\section*{Band nonparabolicity and the shape of the hot-electron tail}

An electron heated by a transistor channel field gains energy between collisions and loses it in them. The dispersion enters both processes, through the velocity and through the density of final states. This guide derives the resulting tail and its scaling limits. Cover the lines below each \textbf{Predict} prompt until you have your own answer.

\subsection*{1. Premises and conventions}

One spherical band stands in for the silicon conduction valleys. The kinetic energy $\varepsilon$ is measured from the band edge, and the dispersion is
\begin{equation}
\frac{\hbar^2k^2}{2m}=\gamma(\varepsilon),\qquad
\gamma=\varepsilon_r x^a,\qquad x=\frac{\varepsilon}{\varepsilon_r}.
\label{band}
\end{equation}
Here $\varepsilon_r$ is a reference energy and $a=1$ is the parabolic band. A prime denotes $d/d\varepsilon$.

The field $E$ is uniform and steady, $q$ is the elementary charge, and $F=qE>0$ is the magnitude of the force. The occupation is small compared with one. Collisions are isotropic, each removes the fixed energy $w$, and their rate $1/\tau$ is proportional to the density of states $g$ at the initial energy. Phonon absorption, electron--electron collisions and pair creation are left out.

With $\theta$ the angle between $\mathbf k$ and the force, the two-term form is
\begin{equation}
f(\mathbf k)=f_0(\varepsilon)+f_1(\varepsilon)\cos\theta .
\label{two}
\end{equation}
Higher harmonics are dropped. Below, ``tail'' means $f_0$, the occupation per state; the electron density per unit energy is $gf_0$.

\subsection*{2. From dispersion to mean free path}

\textbf{Predict:} both the velocity $v$ and the density of states depend on $\gamma$ and $\gamma'$. Which of these survives in the mean free path $\lambda=v\tau$?

From $v=\hbar^{-1}d\varepsilon/dk$ and $g\propto k^2\,dk/d\varepsilon$,
\begin{equation}
v=\sqrt{\frac{2\gamma}{m}}\,\frac1{\gamma'},\qquad
\frac1\tau\propto g\propto\sqrt\gamma\,\gamma',\qquad
\lambda=v\tau\propto\frac1{(\gamma')^2}.
\label{mfp}
\end{equation}
The factor $\sqrt\gamma$ cancels. For the power-law band $\gamma'=a\,x^{a-1}$, hence
\begin{equation}
\lambda=\lambda_r\,x^{2-2a},
\label{lampow}
\end{equation}
where $\lambda_r$ is the mean free path at $\varepsilon_r$, held fixed when $a$ is varied. A parabolic band has an energy-independent mean free path. For $a>1$ the path shortens as the electron heats up.

\subsection*{3. The balance that fixes the tail}

The first harmonic of the Boltzmann equation gives
\begin{equation}
Fv f_0'=-\frac{f_1}{\tau}\quad\Longrightarrow\quad f_1=-F\lambda f_0'.
\label{first}
\end{equation}
The field changes the energy at the rate $Fv\cos\theta$. Since $\cos^2\theta$ averages to $1/3$ over the sphere, the upward flux through energy $\varepsilon$ is $gFvf_1/3$. The downward flux comes from collisions that start between $\varepsilon$ and $\varepsilon+w$. In the steady state the two are equal:
\begin{equation}
-\frac{gF^2v^2\tau}{3}f_0'=\int_{\varepsilon}^{\varepsilon+w}\frac{g f_0}{\tau}\,d\varepsilon_1 .
\label{balance}
\end{equation}

Define the slope $s=-d\ln f_0/d\varepsilon$. To leading order in $w$ the integral is $wgf_0/\tau$, and
\begin{equation}
s_0=\frac{3w}{(F\lambda)^2}\propto(\gamma')^4 .
\label{slope}
\end{equation}

\textbf{Predict:} what power of $\varepsilon$ appears in $\ln f_0$?

Equation \eqref{lampow} gives $s_0\propto x^{4a-4}$. Its integral from zero converges for $a>3/4$, with the result
\begin{equation}
\ln\frac{f_0(\varepsilon)}{f_0(0)}=-\frac{\Lambda}{p}\,x^{p},
\qquad p=4a-3,\qquad \Lambda=\frac{3w\,\varepsilon_r}{(qE\lambda_r)^2}.
\label{tail}
\end{equation}
Equivalently, the right-hand side is $-C\varepsilon^{4a-3}/E^2$ with
\begin{equation}
C=\frac{3w\,\varepsilon_r^{\,4-4a}}{(4a-3)\,q^2\lambda_r^2}.
\end{equation}
For $a=1$ the tail is exponential in energy; for $a=3/2$ the exponent is cubic.

\subsection*{4. Dimensional analysis}

The problem contains four energies: $\varepsilon$, $\varepsilon_r$, $w$ and $F\lambda_r$. They form three independent ratios, besides the pure number $a$.

\textbf{Predict:} how many ratios remain in the leading tail?

Two remain, $x$ and $\Lambda$. The third is $r=w/(F\lambda_r)$, which obeys $r^2=\Lambda w/(3\varepsilon_r)$. The limit $w\to0$ at fixed $\Lambda$ and $\varepsilon_r$ therefore removes $r$ and leaves \eqref{tail} intact.

The tail has one energy scale, at which $f_0$ has fallen by a factor of Euler's number:
\begin{equation}
\frac{f_0(\varepsilon)}{f_0(0)}=\exp\!\left[-\left(\frac{\varepsilon}{\varepsilon_1}\right)^p\right],
\qquad
\varepsilon_1=\varepsilon_r\left(\frac p\Lambda\right)^{1/p}\propto E^{2/p}.
\label{scale}
\end{equation}
For $\varepsilon\ll\varepsilon_1$ the occupation ratio is $1-(\varepsilon/\varepsilon_1)^p$ to leading order. For $\varepsilon\gg\varepsilon_1$ it is exponentially small. The crossover lies at $\varepsilon_1$. The exponents follow from \eqref{mfp}, \eqref{lampow} and \eqref{scale}:

\begin{center}
\begin{tabular}{cccccc}
$a$ & $v$ & $g$ & $\lambda$ & $-\ln f_0$ & $\varepsilon_1$\\ \hline
$1$ & $\varepsilon^{1/2}$ & $\varepsilon^{1/2}$ & $\varepsilon^0$ & $\varepsilon$ & $E^2$\\
$3/2$ & $\varepsilon^{1/4}$ & $\varepsilon^{5/4}$ & $\varepsilon^{-1}$ & $\varepsilon^3$ & $E^{2/3}$\\
$2$ & $\varepsilon^0$ & $\varepsilon^2$ & $\varepsilon^{-2}$ & $\varepsilon^5$ & $E^{2/5}$
\end{tabular}
\end{center}

\subsection*{5. Limits in the band exponent}

\textbf{Near the parabolic band.} Put $a=1+\delta$ with $|\delta|\ll1$. Expansion of \eqref{tail} gives
\begin{equation}
\ln\frac{f_0(\varepsilon)}{f_0(0)}=-\Lambda x\left[1+4\delta(\ln x-1)
+16\delta^2\left(1-\ln x+\tfrac12\ln^2x\right)+\cdots\right].
\label{near}
\end{equation}

\textbf{Predict:} does a small positive $\delta$ lower the occupation ratio at every energy?

No. The first correction changes sign at $\ln x=1$. Below that energy the ratio rises and above it the ratio falls, to first order in $\delta$. At the sign change itself the leading relative correction to the logarithm is $8\delta^2$. The slope is simpler:
\begin{equation}
s_0=\frac{\Lambda}{\varepsilon_r}\left(1+4\delta\ln x+\cdots\right).
\end{equation}
The expansion parameter $4|\delta\ln x|$ reaches one at $x=\exp[\pm1/(4|\delta|)]$. These two energies bound the nearly exponential regime.

\textbf{Near the lower limit.} As $p\to0^+$, the integral from zero grows as $\Lambda/p$. Comparison with the occupation at $x=1$ removes this constant:
\begin{equation}
\ln\frac{f_0(\varepsilon)}{f_0(\varepsilon_r)}=-\Lambda\frac{x^p-1}{p}
=-\Lambda\left(\ln x+\frac p2\ln^2x+\cdots\right).
\label{power}
\end{equation}
The tail becomes the power law $x^{-\Lambda}$, and the crossover away from it lies at $p|\ln x|\sim2$, where the two terms are equal in size.

\textbf{Predict:} can the power law at $a=3/4$ be normalised over all positive energies?

There $g\propto x^{1/8}$. The integral of $x^{1/8-\Lambda}$ converges at infinity for $\Lambda>9/8$ and at zero for $\Lambda<9/8$. No value of $\Lambda$ meets both conditions. For $0<a<3/4$, $f_0$ tends to a positive constant at high energy and the integral of $gf_0$ diverges. 

\textbf{Large exponent.} At fixed $\Lambda$, \eqref{tail} gives $f_0(\varepsilon)/f_0(0)\to1$ for $x<1$ and $\to0$ for $x>1$. The cut-off sits at $\ln(\varepsilon_1/\varepsilon_r)=\ln(p/\Lambda)/p$, which tends to zero. The next section tests which part of this step is compatible with a positive distribution.

\subsection*{6. Limits in the field}

\textbf{Predict:} the two-term form must not become negative at any angle. Does this bound the field from above or from below?

By \eqref{first}, $f_1/f_0=F\lambda s$. A non-negative distribution needs $F\lambda s\le1$, and with the leading slope \eqref{slope} this reads
\begin{equation}
\frac{3w}{F\lambda(\varepsilon)}\le1
\quad\Longleftrightarrow\quad qE\lambda(\varepsilon)\ge3w .
\label{positive}
\end{equation}
The bound is from below. At high field the anisotropy falls as $1/E$. For $a>1$ the bound also limits the energy:
\begin{equation}
\varepsilon\le\varepsilon_r\left(\frac{qE\lambda_r}{3w}\right)^{1/(2a-2)} .
\label{emax}
\end{equation}
In the large-$a$ limit the flat part $x<1$ satisfies \eqref{positive}, because $\lambda$ grows without bound there. At any fixed $x>1$ the path tends to zero and the condition fails.

\textbf{Finite energy loss.} Expand the integral in \eqref{balance} to second order in $w$. The integrand is proportional to $x^{3a-2}f_0$, so its logarithmic derivative is $(3a-2)/\varepsilon-s$. Therefore
\begin{equation}
s=s_0\left[1+\frac w2\left(\frac{3a-2}{\varepsilon}-s_0\right)+\cdots\right],
\qquad w\ll\varepsilon,\quad ws_0\ll1 .
\label{step}
\end{equation}
The correction steepens the tail for $\Lambda x^p<3a-2$ and flattens it for $\Lambda x^p>3a-2$.

For $a=1$ the far tail can be solved beyond this expansion. Insert $f_0\propto e^{-s\varepsilon}$ into \eqref{balance} and let $\varepsilon\to\infty$, so that the density-of-states factors cancel. With $\eta=ws$,
\begin{equation}
\eta^2=3r^2\left(1-e^{-\eta}\right),\qquad r=\frac{w}{qE\lambda_r}.
\label{eta}
\end{equation}

\textbf{Predict:} what replaces the $E^{-2}$ law when $r$ is large?

The two limits are
\begin{equation}
\eta=3r^2\left(1-\tfrac32r^2+\cdots\right)\quad(r\ll1),\qquad
\eta\to\sqrt3\,r\quad(r\gg1).
\end{equation}
The slope would pass from $E^{-2}$ to $E^{-1}$, and the two asymptotes meet at $r=1/\sqrt3$. Positivity now requires $\eta\le r$. Setting $\eta=r$ in \eqref{eta} gives $1-e^{-r}=1/3$, and hence the bound
\begin{equation}
r\le\ln\tfrac32 .
\label{rbound}
\end{equation}
Since $\ln(3/2)<1/\sqrt3$, the crossover to $E^{-1}$ lies outside the range where the two-term distribution is non-negative.

\subsection*{7. A band whose exponent drifts}

Near the band edge a smooth dispersion can be modelled by $\gamma=\varepsilon(1+\alpha\varepsilon)$, with nonparabolicity $\alpha>0$. Its derivative is $\gamma'=1+2\alpha\varepsilon$.

\textbf{Predict:} which local exponent $a$ reproduces the energy dependence of the tail slope?

Match the logarithmic derivative of $s_0\propto(\gamma')^4$ to $4a-4$:
\begin{equation}
a(\varepsilon)=1+\frac{2\alpha\varepsilon}{1+2\alpha\varepsilon}.
\label{aeff}
\end{equation}
It runs from $1$ at the band edge to $2$ at high energy, and the midpoint $3/2$ lies at $\varepsilon=1/(2\alpha)$. Let $\lambda_b$ be the mean free path at the band edge and $s_b=3w/(qE\lambda_b)^2$. Integration of $s_b(1+2\alpha\varepsilon)^4$ gives
\begin{equation}
\ln\frac{f_0(\varepsilon)}{f_0(0)}=-s_b\,\frac{(1+2\alpha\varepsilon)^5-1}{10\alpha}.
\label{kane}
\end{equation}
At small $\alpha\varepsilon$ this is $-s_b(\varepsilon+4\alpha\varepsilon^2+\cdots)$. At large $\alpha\varepsilon$ it approaches the fifth power, in agreement with $a=2$. The tail energy is
\begin{equation}
\varepsilon_1=\frac{(1+10\alpha/s_b)^{1/5}-1}{2\alpha}
=\begin{cases}
s_b^{-1}-4\alpha s_b^{-2}+\cdots, & \alpha\ll s_b,\\[2pt]
(10\alpha/s_b)^{1/5}/(2\alpha)+\cdots, & \alpha\gg s_b.
\end{cases}
\label{kscale}
\end{equation}
It grows as $E^2$ at low field and as $E^{2/5}$ at high field. The leading asymptotes meet at $10\alpha/s_b=5^{5/4}$, which corresponds to the field
\begin{equation}
E_\times=\frac1{q\lambda_b}\sqrt{\frac{3w\,5^{5/4}}{10\alpha}} .
\label{cross}
\end{equation}

\subsection*{8. Numbers for a silicon-channel model}

Take a field of 50000 V/cm and an electron energy of 0.3 eV. The assumed model parameters are a loss $w$ of 10 meV, a reference energy $\varepsilon_r$ of 0.1 eV, a mean free path $\lambda_r$ of 10 nm and a nonparabolicity $\alpha$ of 0.5 eV$^{-1}$. All results that follow belong to this model.

Equation \eqref{aeff} at $\varepsilon_r$ gives $a=$ 1.091, so the tail exponent is $p=$ 1.364. The field group is $\Lambda=$ 1.20.

\textbf{Predict:} with $\Lambda$ held fixed, is the tail at the chosen energy higher or lower than for $a=1$?

The energy lies above the first-order sign change at 0.272 eV, so the tail is lower. The three band models give:

\begin{center}
\begin{tabular}{lcc}
Band & $\ln[f_0(\varepsilon)/f_0(0)]$ & $\varepsilon_1$ (eV)\\ \hline
parabolic, $a=1$ & −3.60 & 0.0833\\
power law, local $a$ & −3.94 & 0.110\\
$\varepsilon(1+\alpha\varepsilon)$ & −4.45 & 0.0999
\end{tabular}
\end{center}

All three share the mean free path at $\varepsilon_r$. The last two also share its logarithmic derivative there.

The logarithm of the occupation ratio, $\ln[f_0(\varepsilon)/f_0(0)]$, is plotted against the electron energy for the three bands, at a field of 50000 V/cm with $w=$ 10 meV, $\varepsilon_r=$ 0.1 eV, $\lambda_r=$ 10 nm and $\alpha=$ 0.5 eV$^{-1}$ held fixed. The parabolic tail is a straight line, while the other two start less steeply, bend downward and cross below it. Each curve meets the horizontal line at $-1$ at its own tail energy $\varepsilon_1$.

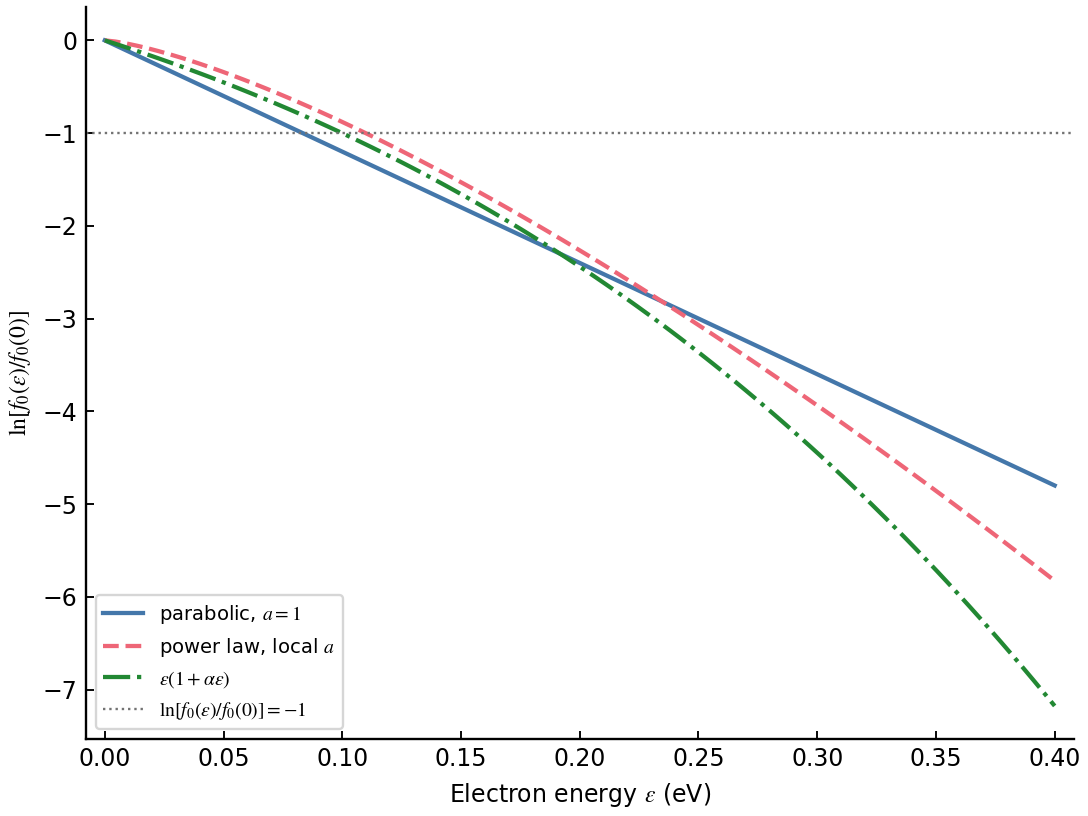

The finite-loss correction \eqref{step} changes the power-law slope at the chosen energy by −6.8 percent. For the parabolic band, the leading slope is 12 eV$^{-1}$, and the far-tail equation \eqref{eta} gives 11.3 eV$^{-1}$.

Positivity of the parabolic far tail requires a field of at least 2.47 × 10⁴ V/cm by \eqref{rbound}, which the chosen field satisfies. At this field the leading condition \eqref{positive} limits the power-law band to energies below 1.66 eV and the drifting band to energies below 0.420 eV. The chosen energy is inside both limits.

The compiled band gap of Si is 1.12 eV (300 K; Wing 2021). By energy conservation, an electron needs at least the gap energy to create a pair without phonon absorption. The whole positive range of the drifting band lies below this value, so leaving out pair creation is consistent there.

\textbf{Predict:} at the field crossover \eqref{cross}, does the tail energy $\varepsilon_1$ lie above or below the gap?

Below. The crossover field is 1.75 × 10⁵ V/cm, and \eqref{kscale} gives $\varepsilon_1=$ 0.533 eV there. Energy conservation permits the pair creation that the collision term omits for the part of the tail above the gap, which begins at $\ln[f_0(\varepsilon)/f_0(0)]=$ −5.59. The tail energy itself reaches the gap at a field of 4.14 × 10⁵ V/cm, where $2\alpha\varepsilon_1=$ 1.12. The high-field law $E^{2/5}$ needs $2\alpha\varepsilon_1\gg1$. It is therefore a limit of the stated equation, reached at tail energies above the gap.